**Where the equation comes from.** Take $F_{\rm ex}=\int\rho f(\bar\rho)\,d^3r$, with $f$ the bulk excess free energy per particle and

$$\bar\rho(\mathbf r)=\int\rho(\mathbf s)\,w(|\mathbf r-\mathbf s|;\bar\rho(\mathbf r))\,d^3s .$$

Normalize the Fourier transform to $w(k=0;\rho)=1$; primes denote derivatives, $*$ convolution. Perturbing a uniform fluid gives, to second order, $\delta\bar\rho=w*\delta\rho+(w*\delta\rho)(\partial_\rho w*\delta\rho)$. Equating the second variation of $F_{\rm ex}$ to $-k_BTc$, with $c$ the bulk direct correlation function, yields the Curtin–Ashcroft equation

$$-k_BT\,c(k)=2f'w+\rho\,\partial_\rho(f'w^2).$$

**Two variables remain.** Hard spheres of diameter $\sigma$ have no energy scale, leaving $q=k\sigma$ and $\eta=\pi\sigma^3\rho/6$. With $\psi(\eta)=f/k_BT$ and $C=-6c(k)/\pi\sigma^3$,

$$C=2\psi'w+\eta\,\partial_\eta(\psi'w^2).$$

Assume Percus–Yevick input: $c=-h(x)$ for $x=r/\sigma<1$, zero beyond. With $y=1-\eta$,

$$h=\frac{(1+2\eta)^2(1+\eta x^3/2)-6\eta(1+\eta/2)^2x}{y^4},\qquad C=\frac{24}{q}\int_0^1xh\sin qx\,dx .$$

At $q=0$, $C=(\eta\psi)''$, so $\psi'=(3+y^2)/y^3=4+10\eta+19\eta^2+\dots$ Its first correction equals its leading term at the crossover $\eta=2/5$.

**Small density: Tarazona's expansion.** Insert $w=\sum w_n\eta^n$ and $C=\sum C_n\eta^n$ and match powers:

$$w_0=\frac{C_0}{8}=\frac{3(\sin q-q\cos q)}{q^3},\qquad w_1=\frac{C_1-20w_0-10w_0^2}{8(1+w_0)},$$

$$w_2=\frac{C_2-38w_0(1+w_0)-20w_1(1+2w_0)-8w_1^2}{8(1+2w_0)}.$$

Order $n$ has the denominator $8(1+nw_0)$. Since the minimum of $w_0$ is −0.0862, a denominator first vanishes at $n=12$.

**Long waves.** Write $w=1-Mq^2/6+\dots$, where $M\sigma^2$ is the weight's second moment. Order $q^2$ gives a linear equation,

$$\partial_\eta(\eta\psi'M)=12\int_0^1x^4h\,dx=\frac{3(16-11\eta+4\eta^2)}{20y^4}.$$

The solution regular at $\eta=0$ is

$$M=\frac{3(6+9y+17y^2)}{40(3+y^2)}=\frac35\left(1-\frac{27}{32}\eta-\frac{9}{64}\eta^2+\dots\right).$$

In the formal limit $\eta\to1$, $M=3/20+9y/40+\dots$ The $q^2$ term of $w$ reaches unit size at the crossover $q_\times=\sqrt{6/M}$.

**Short waves.** Integration by parts gives $C=O(q^{-2})$. For the decaying solution the nonlinear term is then $O(q^{-4})$, so with $g=h(1)$,

$$w=\frac{12}{\psi'}\left[-\frac{g\cos q}{q^2}+\frac{[g+h'(1)]\sin q}{q^3}\right]+O(q^{-4}).$$

**Which root?** Truncate after $w_2$ and set $r_i=(\pi\sigma^3/6)\,\rho*w_i$. The weighted packing fraction obeys $\bar\eta=r_0+r_1\bar\eta+r_2\bar\eta^2$. The branch tending to $r_0$ at low density is

$$\bar\eta=\frac{2r_0}{1-r_1+\sqrt{(1-r_1)^2-4r_0r_2}}.$$

For $r_0>0$ and $r_1<1$, it is real when $u=r_0r_2/(1-r_1)^2\le1/4$. Its limits are

$$\bar\eta=\frac{r_0}{1-r_1}(1+u+\dots)\quad(|u|\ll1),$$

$$\bar\eta=\sqrt{-\frac{r_0}{r_2}}\left(1-\frac1{2\sqrt{-u}}+\dots\right)\quad(u\to-\infty).$$

The radicand's two terms have equal size at the crossover $|u|=1/4$.

**Bulk numbers.** At $\eta$ = 0.4 the model's root-mean-square weight radius is 0.625$\,\sigma$, against 0.620$\,\sigma$ after truncation and 0.775$\,\sigma$ at zero density. The crossover is $q_\times$ = 3.92, and the short-wave envelope is 2.57$/q^2$.

The root-mean-square weight radius $\sqrt M$, in units of $\sigma$, is plotted against $\eta$ for the full long-wave solution and for the expansion truncated after $w_2$. Both start at the zero-density value 0.775 and fall, so a denser fluid is averaged over a shorter distance. The truncated radius is only 0.9% too small at $\eta$ = 0.4, the crossover of $\psi'$, but drops increasingly below the full result at higher density.

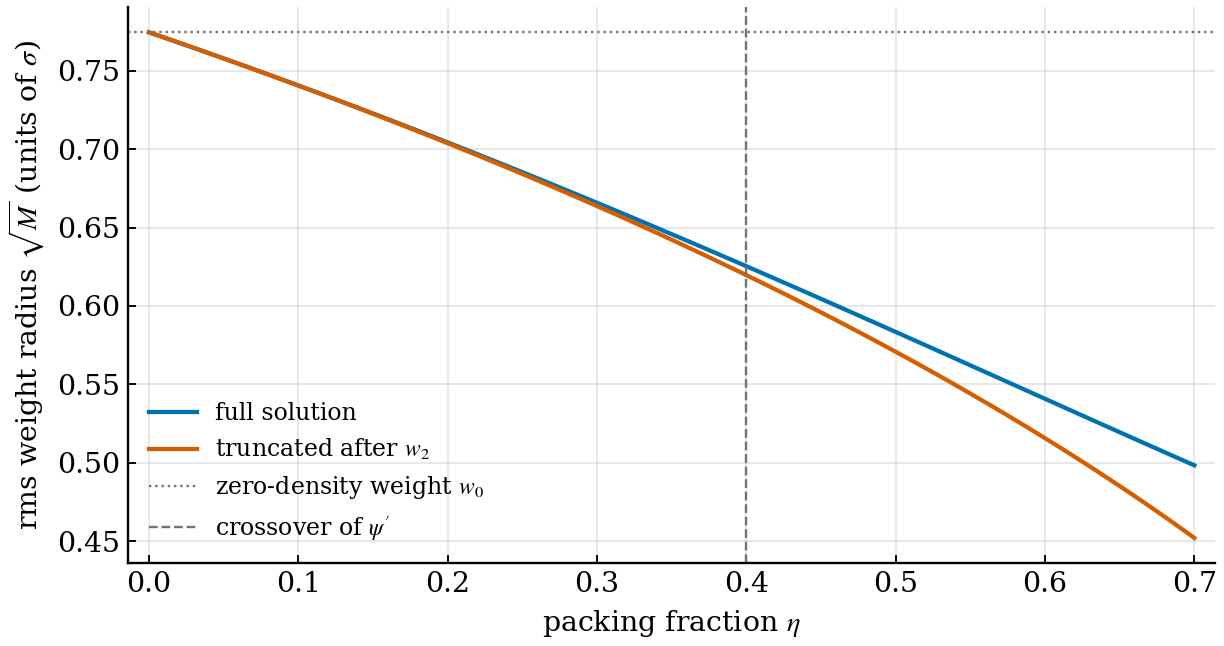

**At the hard wall.** Confine the centres to $z>0$, with $z$ in units of $\sigma$. The contact theorem, $\rho(0^+)=p/k_BT$ with $p$ the bulk pressure, gives $\rho(0^+)/\rho=1+\eta\psi'$ = 7.22. The local packing fraction, 2.89, exceeds one, beyond the singularity of $\psi$, so $f$ needs an averaged argument.

For a trial step profile, uniform at $z>0$,

$$r_i=\eta\left[\frac{\delta_{i0}}2+\frac1\pi\int_0^\infty w_i\frac{\sin qz}{q}\,dq\right].$$

Thus $\bar\eta\to\eta$ far away, while near the wall, with the truncated weight,

$$\bar\eta=\frac\eta2+\frac{\eta z}{\pi}\int_0^\infty w(q;\eta/2)\,dq+\dots$$

At $z$ = 0.5, $r_0$ = 0.338, $r_1$ = 0.048 and $r_2$ = 0.035. Hence $\bar\eta$ = 0.359 and $u$ = 0.013, on the small-$|u|$ side of the crossover.